Buckling relaxes the symmetry ban on cycloaddition: a four-orbital model

Model

Ethylene above one Ge(100) dimer is reduced to four orthonormal real orbitals: dangling bonds d₁, d₂ on the dimer and p orbitals a₁, a₂ on the carbons. Electrons are independent. The dimer has site energies +s and −s and hopping matrix element −t, with t > 0 and s ≥ 0. Buckling enters through s; a flat dimer has s = 0. The alkene has site energies 0 and hopping matrix element −τ, with τ > 0. In the symmetric approach, d₁ couples to a₁ and d₂ to a₂, both with strength b > 0.

Step 1: frontier orbitals

The dimer levels are ±E, with E = √(t² + s²). Its LUMO, at +E, is

u = [(E + s) d₁ − t d₂] / √(2E(E + s)).

The product of its two coefficients is u₁u₂ = −t/(2E). The alkene HOMO is (a₁ + a₂)/√2, at −τ.

Step 2: coupling

The matrix element between these orbitals is M = b(u₁ + u₂)/√2. Since u₁² + u₂² = 1,

M² = (b²/2)(1 + 2u₁u₂) = (b²/2)[1 − t/√(t² + s²)].

This is zero at s = 0 and positive for s > 0. The dimer HOMO, [t d₁ + (E + s) d₂]/√(2E(E + s)), has the same squared coupling to the alkene LUMO, (a₁ − a₂)/√2.

Step 3: energy of the four electrons

Let H be the 4 × 4 Hamiltonian. The map d₁ → −d₂, d₂ → d₁, a₁ → a₂, a₂ → −a₁ turns H into −H, so the levels are ±λ₁ and ±λ₂, with λ₁, λ₂ ≥ 0. The trace of H² and the determinant of H give

λ₁² + λ₂² = E² + τ² + 2b²
λ₁λ₂ = √[(tτ − b²)² + s²τ²].

Two electrons fill each of the two lower levels. Relative to the separated fragments, the energy changes by

ΔW = 2(E + τ) − 2√(λ₁² + λ₂² + 2λ₁λ₂).

For s = 0 and b² < tτ, the root equals t + τ and ΔW = 0. To order b², ΔW = −4M²/(E + τ): two electrons in each of two charge-transfer channels.

Step 4: numbers

Take the assumed values t = 0.3 eV, s = 0.4 eV, τ = 3 eV and b = 0.3 eV. The results are the model's.

Dimer LUMO energy E: 0.500 eV
M²/b², flat: 0
M²/b², buckled: 0.200
|M|, buckled: 0.134 eV
ΔW, flat: 0
ΔW, buckled, closed form: −21.6 meV
ΔW, buckled, order b²: −20.6 meV

Comparison with the general symmetry statement

Let P exchange the two ends of both fragments. If P leaves the coupling operator V unchanged, and f and g have opposite parity under P, then ⟨f|V|g⟩ = −⟨f|V|g⟩ = 0. The flat dimer meets these conditions: its LUMO is odd and the alkene HOMO is even.

Buckling leaves V unchanged but adds a dimer term that is odd under P. To first order in s, this term mixes the even dimer orbital into the LUMO with amplitude s/(2t). The even orbital couples to the alkene HOMO with strength b, so M² = b²s²/(4t²), which is the leading term of the closed form at small s/t. For s/t → ∞, M² tends to b²/2. The ban is therefore lifted continuously, starting quadratically in the buckling energy s.

Both curves of M²/b² against s/t start flat at zero, but the closed form soon falls below its leading term s²/(4t²). The leading term crosses the limiting value 1/2, marked by the horizontal line, while the closed form stays below it. No other parameter has to be fixed, since M²/b² depends only on s/t.

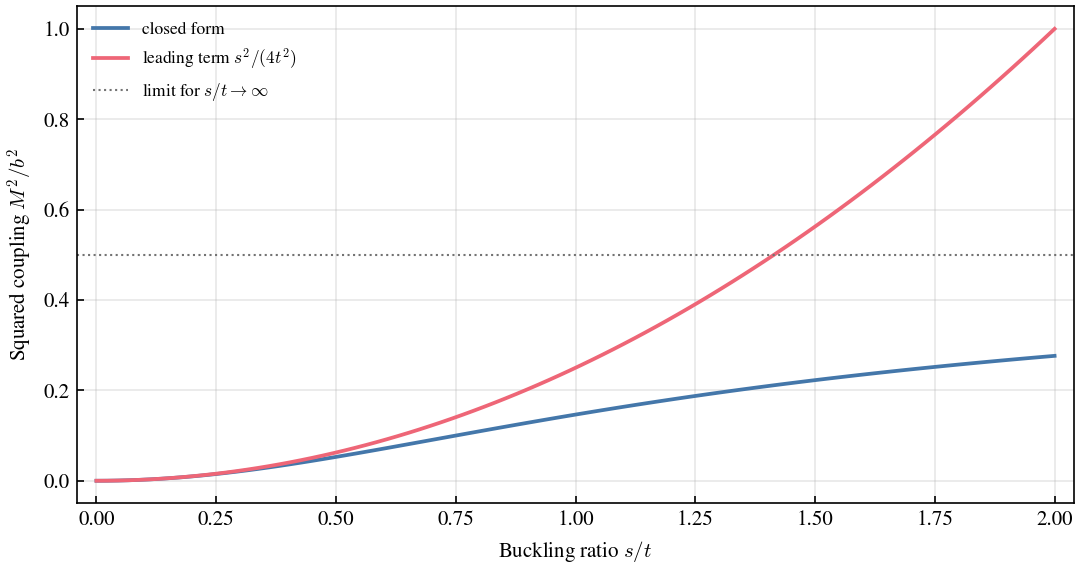

